# Oxygen transfer at a heated crucible wall with a laminar buoyant layer

## Result

A heated vertical wall of height $h$ releases oxygen into a laminar melt of low Prandtl number. For large Schmidt number, the oxygen layer thickness $\delta_c$ and the height-averaged transfer coefficient $k_c$ are

$$
\delta_c=\frac{D}{k_c}=\frac{h}{A}\,\mathrm{Gr}^{-1/4}\,\mathrm{Sc}^{-1/3},\qquad
k_c=A\,\frac{D}{h}\,\mathrm{Gr}^{1/4}\,\mathrm{Sc}^{1/3},
$$

$$
A=\frac{2^{5/4}}{\sqrt3\,\Gamma(4/3)}\left(\frac{s}{6}\right)^{1/3},\qquad \frac89<s^2<\frac{11}{9}.
$$

Here $s$ is a pure number, the scaled wall shear defined in step 3. Its bounds place $A$ between 0.830 and 0.875, rounded to three figures. The Prandtl number does not appear in the leading-order result.

## Conventions and premises

The coordinate $x$ runs up the wall from its lower edge, and $y$ runs from the wall into the melt. The velocities are $u$ along $x$ and $v$ along $y$. The kinematic viscosity is $\nu$, the thermal diffusivity $\kappa$, the oxygen diffusivity $D$, the volumetric expansion coefficient $\beta_T$ and the gravitational acceleration $g$. The wall is hotter than the bulk melt by $\Delta T>0$. With $b=g\beta_T\Delta T$,

$$
\mathrm{Gr}=\frac{b h^3}{\nu^2},\qquad \mathrm{Pr}=\frac{\nu}{\kappa},\qquad \mathrm{Sc}=\frac{\nu}{D}.
$$

The transfer coefficient is the height-averaged oxygen flux from wall to melt, divided by $c_s-c_b$, where $c_s$ and $c_b$ are the concentrations at the wall and in the bulk.

The premises are:

1. The flow is steady, laminar and two-dimensional along a plane wall. It starts from rest at the lower edge.
2. The melt is a Boussinesq fluid with constant properties. Density differences due to oxygen are omitted, as are rotation and magnetic forces.
3. The bulk is at rest, with uniform temperature and uniform concentration $c_b$.
4. The wall has uniform temperature and uniform concentration $c_s$. Both velocity components vanish there, so wall recession is omitted.
5. $\mathrm{Pr}\ll1$ and $\mathrm{Gr}\,\mathrm{Pr}^2\gg1$. The result is the leading order in these limits.
6. The power law in $\mathrm{Sc}$ is the limit $\mathrm{Sc}\to\infty$, taken after the limit of premise 5. Step 6 gives bounds for finite $\mathrm{Sc}$.

## Proof

### Step 1. The velocity outside the viscous layer

In a thin layer the pressure does not vary across $y$ at leading order, so its vertical gradient is the hydrostatic gradient of the bulk. With $\theta$ the temperature excess over the bulk, the equations are

$$
u_x+v_y=0,\qquad u u_x+v u_y=g\beta_T\theta+\nu u_{yy},\qquad u\theta_x+v\theta_y=\kappa\theta_{yy}.
$$

Buoyancy balanced by inertia gives a velocity of order $U\sim\sqrt{bx}$. Heat then spreads over $\delta_T\sim\sqrt{\kappa x/U}$, and the no-slip condition acts over $\delta_v\sim\sqrt{\nu x/U}$. Therefore

$$
\frac{\delta_v}{\delta_T}\sim\mathrm{Pr}^{1/2},\qquad
\frac{\delta_T}{h}\sim(\mathrm{Gr}\,\mathrm{Pr}^2)^{-1/4}\quad\text{at }x=h.
$$

By premise 5 both layers are thin compared with $h$, and the viscous layer is thin compared with the thermal layer. The temperature changes by a fraction of order $\mathrm{Pr}^{1/2}$ across the viscous layer, so $\theta=\Delta T$ there at leading order.

In the thermal layer the viscous term drops out as $\mathrm{Pr}\to0$. At the inner edge of that layer $v=0$ and $\theta=\Delta T$ at leading order. The momentum equation becomes

$$
\frac{d}{dx}\left(\frac{U^2}{2}\right)=b,\qquad U(0)=0,
\qquad\text{so}\qquad U(x)=\sqrt{2bx}.
$$

This is the velocity that the viscous layer must approach at its outer edge.

### Step 2. Reduction of the viscous layer

Since $UU'=b$, the leading-order problem in the viscous layer is

$$
u u_x+v u_y=UU'+\nu u_{yy},\qquad u=v=0\ \text{at }y=0,\qquad u\to U\ \text{at the outer edge}.
$$

Introduce the stream function $\psi$, with $u=\psi_y$ and $v=-\psi_x$, in the form

$$
\eta=y\sqrt{\frac{3U}{4\nu x}},\qquad
\psi=\sqrt{\frac{4\nu Ux}{3}}\,f(\eta).
$$

Because $U\propto x^{1/2}$, one has $\eta\propto y\,x^{-1/4}$ and $\psi\propto x^{3/4}f$. Differentiation gives

$$
u=Uf',\qquad
v=-\sqrt{\frac{4\nu U}{3x}}\left(\frac34 f-\frac14\eta f'\right).
$$

The two parts of the inertia term are

$$
uu_x=\frac{U^2}{x}\left(\frac12f'^2-\frac14\eta f'f''\right),\qquad
vu_y=-\frac{U^2}{x}\left(\frac34ff''-\frac14\eta f'f''\right).
$$

The terms with $\eta$ cancel in the sum. On the other side,

$$
UU'=\frac{U^2}{2x},\qquad \nu u_{yy}=\frac{3U^2}{4x}f'''.
$$

Division by $3U^2/(4x)$ leaves the Falkner–Skan problem

$$
f'''+ff''+\frac23\left(1-f'^2\right)=0,\qquad f(0)=f'(0)=0,\qquad f'(\infty)=1.
$$

### Step 3. Bounds on the wall shear

Define $s=f''(0)$. By the theorems of Weyl and Coppel for this equation with a positive pressure-gradient parameter, there is one solution with $0<f'<1$ for $\eta>0$. This solution is used here.

First, $f''>0$. At the wall $f'''(0)=-2/3$, so $s\le0$ would make $f'$ negative near the wall; hence $s>0$. If $f''$ vanished at some later point, the equation would give $f'''=-\frac23(1-f'^2)<0$ there. Then $f''$ would become negative and could not return to zero, because a return requires $f'''\ge0$. So $f'$ would fall from a value below 1 and could not tend to 1, which is a contradiction.

With $f,f''>0$ and $f'<1$, the equation gives $f'''<0$. Thus $f''$ decreases, and since its integral is finite, it tends to zero.

Multiply the equation by $f''$ and integrate over $0<\eta<\infty$. The first term gives $-s^2/2$. The last gives

$$
\frac23\int_0^1(1-p^2)\,dp=\frac49,
$$

with $p=f'$. Hence

$$
s^2=\frac89+2\int_0^\infty ff''^2\,d\eta>\frac89.
$$

For the upper bound, note that

$$
(ff'')'=f'f''+ff'''<f'f''=\left(\tfrac12f'^2\right)'.
$$

Both $ff''$ and $f'^2/2$ vanish at the wall, so $ff''<f'^2/2$ for $\eta>0$. Therefore

$$
\int_0^\infty ff''^2\,d\eta<\int_0^1\frac{p^2}{2}\,dp=\frac16,
\qquad s^2<\frac89+\frac13=\frac{11}{9}.
$$

### Step 4. The oxygen equation

The oxygen concentration obeys $uc_x+vc_y=Dc_{yy}$ in the thin layer. Set $c=c_b+(c_s-c_b)\varphi(\eta)$. The similarity variables of step 2 give

$$
uc_x+vc_y=-(c_s-c_b)\frac{3U}{4x}f\varphi',\qquad
Dc_{yy}=(c_s-c_b)\frac{3DU}{4\nu x}\varphi''.
$$

Hence

$$
\varphi''+\mathrm{Sc}\,f\varphi'=0,\qquad \varphi(0)=1,\qquad \varphi(\infty)=0.
$$

Let $\Phi(\eta)=\int_0^\eta f\,d\eta'$. One integration gives $\varphi'=\varphi'(0)e^{-\mathrm{Sc}\Phi}$. A second integration, from the wall to the bulk, gives

$$
q\equiv-\varphi'(0)=\frac1I,\qquad I=\int_0^\infty e^{-\mathrm{Sc}\,\Phi(\eta)}\,d\eta.
$$

### Step 5. The height average

The local transfer coefficient is

$$
k(x)=Dq\sqrt{\frac{3U}{4\nu x}}
=Dq\,\frac{\sqrt3}{2}\,\frac{(2b)^{1/4}}{\nu^{1/2}}\,x^{-1/4}.
$$

The average of $x^{-1/4}$ over $0<x<h$ is $\frac43h^{-1/4}$. Also $b^{1/4}\nu^{-1/2}=\mathrm{Gr}^{1/4}h^{-3/4}$. It follows that

$$
k_c=\frac{2^{5/4}}{\sqrt3}\,q\,\frac Dh\,\mathrm{Gr}^{1/4}.
$$

This relation holds for every fixed $\mathrm{Sc}>0$ under premises 1 to 5.

### Step 6. Dependence on the Schmidt number

Since $f''<s$ for $\eta>0$, three integrations give $\Phi<s\eta^3/6$.

A lower bound follows by differentiating the Falkner–Skan equation:

$$
f''''=\frac13f'f''-ff'''>0.
$$

Thus $f'''>f'''(0)=-2/3$ and $f''>s-2\eta/3$. For $0<\eta\le 3s/2$, integration gives

$$
\Phi\ge\frac{s\eta^3}{6}-\frac{\eta^4}{36}.
$$

Beyond $\eta=3s/2$, use $f''>0$. With $t=\eta-3s/2$, the values accumulated up to this point give

$$
\Phi\ge\frac{27s^4}{64}+\frac{3s^3}{4}t+\frac{3s^2}{8}t^2.
$$

Now scale $\eta=(6/(s\,\mathrm{Sc}))^{1/3}z$. At fixed $z$ the difference between the two bounds on $\mathrm{Sc}\,\Phi$ is $\mathrm{Sc}\,\eta^4/36$, which is proportional to $\mathrm{Sc}^{-1/3}$ and vanishes. So $\mathrm{Sc}\,\Phi\to z^3$.

The limit may be taken under the integral. In the region $\eta\le3s/2$ one has $\eta^4/36\le s\eta^3/24$, hence $\Phi\ge s\eta^3/8$ and the integrand is at most $e^{-3z^3/4}$, which is integrable. The remaining region contributes to the scaled integral at most

$$
\left(\frac{s\,\mathrm{Sc}}6\right)^{1/3}\frac{4}{3s^3\,\mathrm{Sc}}\,e^{-27s^4\mathrm{Sc}/64}\to0.
$$

Therefore

$$
\left(\frac{s\,\mathrm{Sc}}6\right)^{1/3}I\to\int_0^\infty e^{-z^3}dz=\Gamma(4/3),
\qquad
q\to\frac{1}{\Gamma(4/3)}\left(\frac{s\,\mathrm{Sc}}6\right)^{1/3}.
$$

Insertion into step 5 gives the stated formula for $k_c$, and $\delta_c=D/k_c$ gives the layer thickness. This completes the proof.

For finite $\mathrm{Sc}$ the same inequalities enclose $k_c$. The bound $\Phi<s\eta^3/6$ makes the large-$\mathrm{Sc}$ formula with $s=\sqrt{11}/3$ an upper bound. The lower bounds on $\Phi$ come from $f''\ge\max(s-2\eta/3,0)$, which does not decrease when $s$ increases. Evaluated at $s=\sqrt8/3$, they therefore give an upper bound on $I$ and a lower bound on $k_c$.

The plot below shows both bounds on $k_c$, divided by $(D/h)\,\mathrm{Gr}^{1/4}\mathrm{Sc}^{1/3}$, against $\mathrm{Sc}$, with $s$ held at the value just given for each bound. The upper bound stays at 0.875, while the lower bound rises with $\mathrm{Sc}$ towards 0.830. The gap that remains at large $\mathrm{Sc}$ comes only from the bounds on $s$.

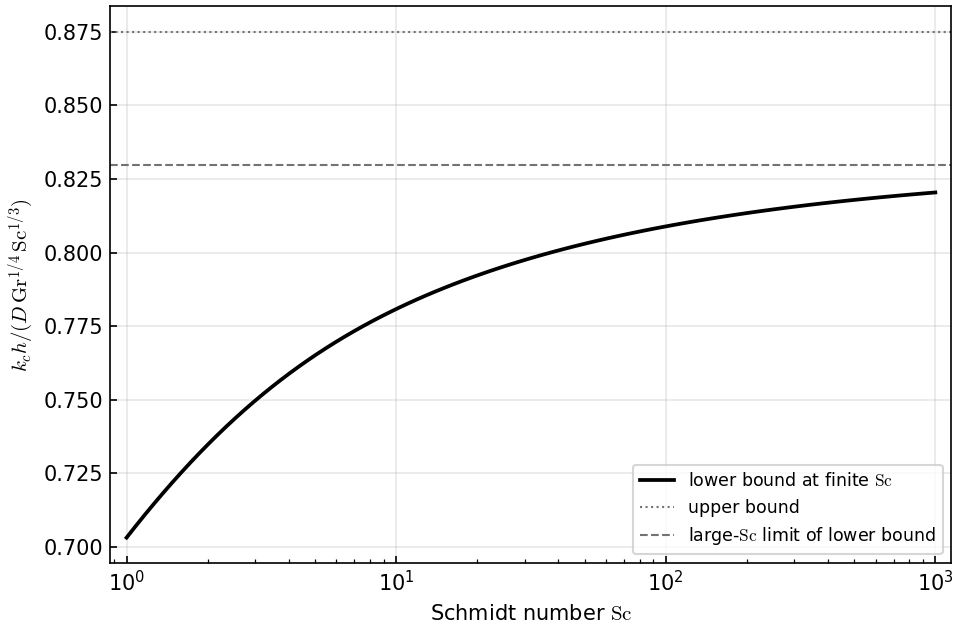

## Check by an oxygen balance

The oxygen released by the wall must leave through the top of the layer at $x=h$. In the large-$\mathrm{Sc}$ limit $f'=s\eta$ across the oxygen layer. With $a=s\,\mathrm{Sc}/6$ and $\eta=a^{-1/3}z$,

$$
\varphi=\frac{1}{\Gamma(4/3)}\int_z^\infty e^{-w^3}dw,\qquad
\int_0^\infty z\varphi\,dz=\frac{1}{2\,\Gamma(4/3)}\int_0^\infty w^2e^{-w^3}dw=\frac{1}{6\,\Gamma(4/3)}.
$$

The outflow per unit width, divided by $c_s-c_b$, must equal $hk_c$:

$$
hk_c=U(h)\,s\,\sqrt{\frac{4\nu h}{3U(h)}}\;\frac{a^{-2/3}}{6\,\Gamma(4/3)}.
$$

With $U(h)=(\nu/h)(2\,\mathrm{Gr})^{1/2}$ and $s/6=a/\mathrm{Sc}$, this becomes

$$
k_c=\frac{2^{5/4}}{\sqrt3\,\Gamma(4/3)}\,a^{1/3}\,\frac Dh\,\mathrm{Gr}^{1/4},
$$

in agreement with the result from the wall gradient.

## Consequences

Written with the separate quantities, the large-$\mathrm{Sc}$ result is

$$
k_c=A\,D^{2/3}\,\nu^{-1/6}\left(\frac{g\beta_T\Delta T}{h}\right)^{1/4}.
$$

At fixed properties and height, $k_c$ varies as $\Delta T^{1/4}$. Doubling the temperature difference multiplies it by $2^{1/4}$. At fixed properties and temperature difference, $k_c$ varies as $h^{-1/4}$, while the total transfer per unit wall width, $hk_c(c_s-c_b)$, varies as $h^{3/4}$.

## Numerical illustration: a nearly isothermal melt

Consider a model silicon melt whose wall is 1 K hotter than the bulk. The wall height is 10 cm and $g$ is 9.81 m/s². The following properties are assumed parameters of the model:

| Assumed property | Value |
|---|---|
| $\beta_T$ | 10⁻⁴ K⁻¹ |
| $\nu$ | 3 × 10⁻⁷ m²/s |
| $\kappa$ | 3 × 10⁻⁵ m²/s |
| $D$ | 5 × 10⁻⁸ m²/s |

The definitions give:

| Quantity | Value |
|---|---|
| $\mathrm{Gr}$ | 1.09 × 10⁷ |
| $\mathrm{Pr}$ | 0.0100 |
| $\mathrm{Gr}\,\mathrm{Pr}^2$ | 1090 |
| $\mathrm{Sc}$ | 6 |
| $U(h)$ | 14.0 mm/s |
| $(D/h)\,\mathrm{Gr}^{1/4}\mathrm{Sc}^{1/3}$ | 52.2 µm/s |

The finite-$\mathrm{Sc}$ bounds of step 6 apply to the leading-order problem of premise 5. They place $k_c$ between 40.2 and 45.7 µm/s. The corresponding oxygen layer thickness $D/k_c$ lies between 1.09 and 1.24 mm.